Dear colleague,

The valley splitting of a dot that you shift across a disordered Si/SiGe well vanishes at isolated points of the plane. For a circular dot of radius $l$ in white alloy disorder, their expected number per area is

$$\rho=\frac{1}{2\pi l^2}\,\exp\!\left(-\frac{|\Delta_0|^2}{s^2}\right),$$

where $\Delta_0$ is the uniform mean of the intervalley coupling and $s^2$ its variance. The derivation below starts from the two-valley model and also shows which part of the result depends on the phase statistics of the disorder.

## 1. Premises and conventions

Let $z$ be the growth direction, $\mathbf r=(x,y)$ the in-plane position and $\mathbf R$ the centre of the dot. Angle brackets denote the average over disorder.

**Two valleys.** I keep two orthonormal states,

$$\psi_\pm(\mathbf r,z)=e^{\pm ik_0z}\,\Phi_{\mathbf R}(\mathbf r,z),\qquad |\Phi_{\mathbf R}|^2=n(\mathbf r-\mathbf R)\,|\chi(z)|^2 ,$$

which are degenerate until the well potential $V(\mathbf r,z)$ acts. This potential is taken as the sole coupling between them.

**Rigid circular dot.** The in-plane density is

$$n(\mathbf r)=\frac{e^{-r^2/l^2}}{\pi l^2},\qquad \int n\,d^2r=1 .$$

Thus $l$ is the radius at which the density has fallen to $1/e$ of its peak. Moving the dot changes $\mathbf R$ and leaves $l$ and $\chi(z)$ as they are.

**White Gaussian disorder.** The potential is $V=\bar V(z)+\delta V(\mathbf r,z)$. The mean part depends on $z$ alone. The fluctuation is real and Gaussian with zero mean and

$$\langle\delta V(\mathbf r,z)\,\delta V(\mathbf r',z')\rangle=W(z)\,\delta^2(\mathbf r-\mathbf r')\,\delta(z-z').$$

## 2. From the splitting to a complex field

The diagonal elements of $V$ in the two valleys are equal, because $|\psi_+|^2=|\psi_-|^2$. The off-diagonal element is

$$\Delta(\mathbf R)=\langle\psi_+|V|\psi_-\rangle=\int d^2r\,dz\;n(\mathbf r-\mathbf R)\,f(z)\,V(\mathbf r,z),\qquad f(z)=|\chi(z)|^2e^{-2ik_0z}.$$

A two-by-two Hermitian matrix with equal diagonal elements $\varepsilon$ and off-diagonal element $\Delta$ has the eigenvalues $\varepsilon\pm|\Delta|$. Hence

$$E_v=2|\Delta| .$$

So $E_v=0$ requires $\operatorname{Re}\Delta=0$ and $\operatorname{Im}\Delta=0$ together: two real conditions on the two coordinates of $\mathbf R$.

Since $n$ is normalised and $\bar V$ does not depend on $\mathbf r$, the mean is the same at every dot position:

$$\Delta_0=\int dz\,f(z)\,\bar V(z).$$

The remainder is

$$\delta(\mathbf R)=\Delta(\mathbf R)-\Delta_0=\int d^2r\,n(\mathbf r-\mathbf R)\,w(\mathbf r),\qquad w(\mathbf r)=\int dz\,f(z)\,\delta V(\mathbf r,z).$$

It is linear in $\delta V$, so its real and imaginary parts are jointly Gaussian.

## 3. Correlation of the coupling

The disorder premise gives two correlators for $w$, one with and one without complex conjugation:

$$\langle w(\mathbf r)w^*(\mathbf r')\rangle=A\,\delta^2(\mathbf r-\mathbf r'),\qquad A=\int dz\,|\chi|^4W,$$

$$\langle w(\mathbf r)w(\mathbf r')\rangle=B\,\delta^2(\mathbf r-\mathbf r'),\qquad B=\int dz\,|\chi|^4W\,e^{-4ik_0z}.$$

Both lead to the same overlap of two dot densities. With $\mathbf d=\mathbf R-\mathbf R'$, put the origin halfway between the centres. Then

$$|\mathbf r-\mathbf d/2|^2+|\mathbf r+\mathbf d/2|^2=2r^2+\frac{d^2}{2},$$

and therefore

$$\int d^2r\,n(\mathbf r-\mathbf R)\,n(\mathbf r-\mathbf R')=\frac{e^{-d^2/(2l^2)}}{\pi^2l^4}\int d^2r\,e^{-2r^2/l^2}=\frac{e^{-d^2/(2l^2)}}{2\pi l^2}.$$

The last integral equals $\pi l^2/2$. Define

$$G(\mathbf d)=e^{-d^2/(2l^2)},\qquad s^2=\frac{A}{2\pi l^2},\qquad q=\frac{|B|}{2\pi l^2}.$$

The normalised correlation is then $G$:

$$\langle\delta(\mathbf R)\,\delta^*(\mathbf R')\rangle=s^2\,G(\mathbf d),\qquad s^2=\langle|\Delta-\Delta_0|^2\rangle .$$

Note the convention: $s^2$ is the total variance of the complex coupling, the sum of the variances of its real and imaginary parts.

## 4. Two independent real fields

Write $B=|B|e^{i\beta}$ and multiply $\Delta$ by the constant phase $e^{-i\beta/2}$. This moves no zero. Let

$$e^{-i\beta/2}\delta=u+iv,\qquad e^{-i\beta/2}\Delta_0=a+ib,$$

with $u,v,a,b$ real. The correlators become, with a prime for the position $\mathbf R'$,

$$\langle(u+iv)(u'-iv')\rangle=s^2G,\qquad\langle(u+iv)(u'+iv')\rangle=qG .$$

Both right-hand sides are real. Adding and subtracting the real parts, and then the imaginary parts, gives

$$\langle uu'\rangle=\sigma_u^2G,\quad\langle vv'\rangle=\sigma_v^2G,\quad\langle uv'\rangle=0,\qquad\sigma_u^2=\frac{s^2+q}{2},\quad\sigma_v^2=\frac{s^2-q}{2}.$$

Jointly Gaussian fields without cross-correlation are independent, so $u$ and $v$ are independent fields. I assume $q<s^2$, which makes both variances positive.

## 5. The gradients at a point

Differentiate the correlation of $u$ once with respect to $R_i$ and once with respect to $R'_j$. Because $\mathbf d=\mathbf R-\mathbf R'$, the second derivative brings a minus sign:

$$\langle\partial_iu\,\partial_ju\rangle=-\sigma_u^2\,\partial_i\partial_jG\big|_{\mathbf d=0}=\frac{\sigma_u^2}{l^2}\,\delta_{ij}.$$

The same holds for $v$ with $\sigma_v^2$. One derivative alone gives

$$\langle u\,\partial_iu\rangle=\sigma_u^2\,\partial_iG\big|_{\mathbf d=0}=0,$$

since $G$ has its maximum at $\mathbf d=0$. Two facts follow, again because uncorrelated jointly Gaussian variables are independent:

- At a given point, the gradients are independent of the values $u$ and $v$. Knowing that $\Delta=0$ there does not alter the gradient statistics.
- The four numbers $\partial_xu,\partial_yu,\partial_xv,\partial_yv$ are independent, with variances $\sigma_u^2/l^2$ for the first two and $\sigma_v^2/l^2$ for the last two.

## 6. Counting zeros

Let

$$J=\partial_xu\,\partial_yv-\partial_yu\,\partial_xv$$

be the Jacobian of the map $\mathbf R\mapsto(a+u,\,b+v)$. The constants $a$ and $b$ drop out of it. Around a zero with $J\neq0$ the map is locally invertible, and $|J|\,d^2R$ is the area element in the plane of the two field values. A small disc around that zero therefore contributes

$$\int\delta(a+u)\,\delta(b+v)\,|J|\,d^2R=1 .$$

Summing over all zeros in a region of area $S$ gives their number,

$$N=\int_S\delta(a+u)\,\delta(b+v)\,|J|\,d^2R .$$

This needs every zero to have $J\ne0$. The covariance $G$ is infinitely differentiable, so the Gaussian fields can be taken as smooth. Their values have a bounded probability density, and $J$ at a point is nonzero with probability one, independently of these values. Under these conditions Bulinskaya's lemma excludes zeros with $J=0$, with probability one, and the Kac–Rice theorem permits averaging under the integral.

The average is the same at every point. By the independence found in Section 5, it factorises:

$$\rho=\frac{\langle N\rangle}{S}=p(0)\,\langle|J|\rangle,$$

where $p(0)$ is the joint probability density of $(a+u,\,b+v)$ at the origin,

$$p(0)=\frac{1}{2\pi\sigma_u\sigma_v}\exp\!\left(-\frac{a^2}{2\sigma_u^2}-\frac{b^2}{2\sigma_v^2}\right).$$

## 7. The mean Jacobian

Hold $\nabla u$ fixed and let $g=|\nabla u|$. Then $J=g\,v_\perp$, where $v_\perp$ is the component of $\nabla v$ along the direction of $\nabla u$ turned by $+90^\circ$. The distribution of $\nabla v$ is isotropic, so $v_\perp$ is a normal variable of variance $\sigma_v^2/l^2$ for every direction of $\nabla u$. Its mean modulus is

$$\langle|v_\perp|\rangle=\sqrt{\frac{2}{\pi}}\;\frac{\sigma_v}{l}.$$

The length $g$ of a two-component normal vector with variance $\sigma_u^2/l^2$ per component follows the Rayleigh distribution, whose mean is

$$\langle g\rangle=\sqrt{\frac{\pi}{2}}\;\frac{\sigma_u}{l}.$$

Since $\nabla u$ and $\nabla v$ are independent, the two means multiply and the square roots cancel:

$$\langle|J|\rangle=\frac{\sigma_u\sigma_v}{l^2}.$$

## 8. The density of zeros

Multiplying by $p(0)$ removes the product $\sigma_u\sigma_v$:

$$\rho=\frac{1}{2\pi l^2}\exp\!\left(-\frac{a^2}{2\sigma_u^2}-\frac{b^2}{2\sigma_v^2}\right).$$

Now add the premise $B=0$: the phase $4k_0z$ averages out over the well with weight $|\chi|^4W$. Then $q=0$ and $\sigma_u^2=\sigma_v^2=s^2/2$. With $a^2+b^2=|\Delta_0|^2$ this becomes

$$\boxed{\;\rho=\frac{1}{2\pi l^2}\,\exp\!\left(-\frac{|\Delta_0|^2}{s^2}\right)\;}$$

For $\Delta_0=0$ we have $a=b=0$, and the exponential equals 1 whatever the value of $B$, as long as $q<s^2$. The density is then $1/(2\pi l^2)$, and the strength of the disorder has dropped out. Stronger disorder lowers the probability density at $\Delta=0$ by the same factor by which it raises the mean Jacobian.

The density of zeros relative to its value at $\Delta_0=0$, $2\pi l^2\rho$, is plotted against $|\Delta_0|/s$ for $q=0$ and for $q=s^2/2$, in the second case with the rotated mean $a+ib$ either real ($b=0$) or imaginary ($a=0$). All three curves start at 1 and separate as the mean coupling grows. For $q=s^2/2$ the density falls more slowly than at $q=0$ if the mean lies along $u$, the component with the larger variance, and faster if it lies along $v$.

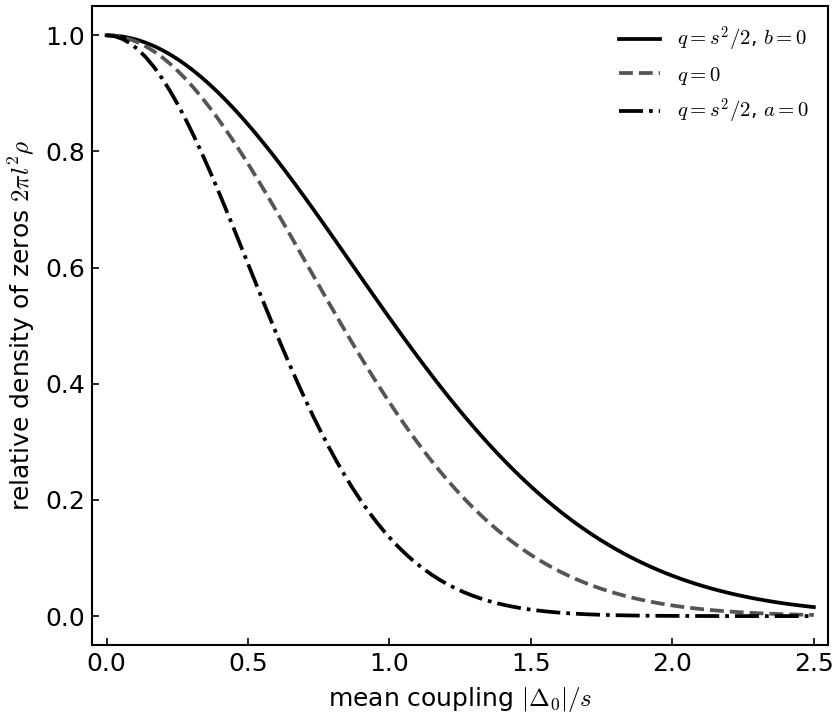

## 9. Three consequences for your gate scans

**A mean coupling removes zeros.** At $B=0$ and fixed $l$ and $s$, lowering the density by a factor $F>1$ relative to $\Delta_0=0$ requires

$$|\Delta_0|=s\sqrt{\ln F}.$$

**A single straight scan misses the zeros.** Enclose a scan segment of length $L$ in a strip of width $h$. The expected number of zeros in the strip is $\rho Lh$, and by Markov's inequality the probability of finding at least one is no larger than this. As $h$ can be made as small as we like, a segment chosen without knowledge of the disorder contains a zero with probability 0. To steer the dot onto a zero you need two independent displacements.

**The valley phase winds around each zero.** Near a zero $\mathbf R_0$, the field is $e^{-i\beta/2}\Delta\approx(\mathbf R-\mathbf R_0)\cdot\nabla(u+iv)$ to first order. This linear map turns a small circle into an ellipse around the origin, traversed in the same sense if $J>0$ and in the opposite sense if $J<0$. On one counterclockwise turn, $\arg\Delta$ thus changes by $+2\pi$ or $-2\pi$. Reversing the sign of $\nabla v$ leaves its Gaussian weight unchanged and reverses $J$, so each sense of winding has the density $\rho/2$.

## 10. Numbers for your dot

Take a Si/SiGe dot with $l=$ 15 nm and $\Delta_0=0$. No disorder strength has to be supplied, and the formula gives

$$\rho=\frac{1}{2\pi l^2},$$

which is 7.07 × 10¹⁰ cm$^{-2}$. This is one expected zero per 1410 nm², the area of a square with side $\sqrt{2\pi}\,l$, or 37.6 nm. If your gates can place the dot centre anywhere in a square of side 100 nm, the expected number of points with $E_v=0$ inside it is 7.07, of which 3.54 on average have each sense of winding.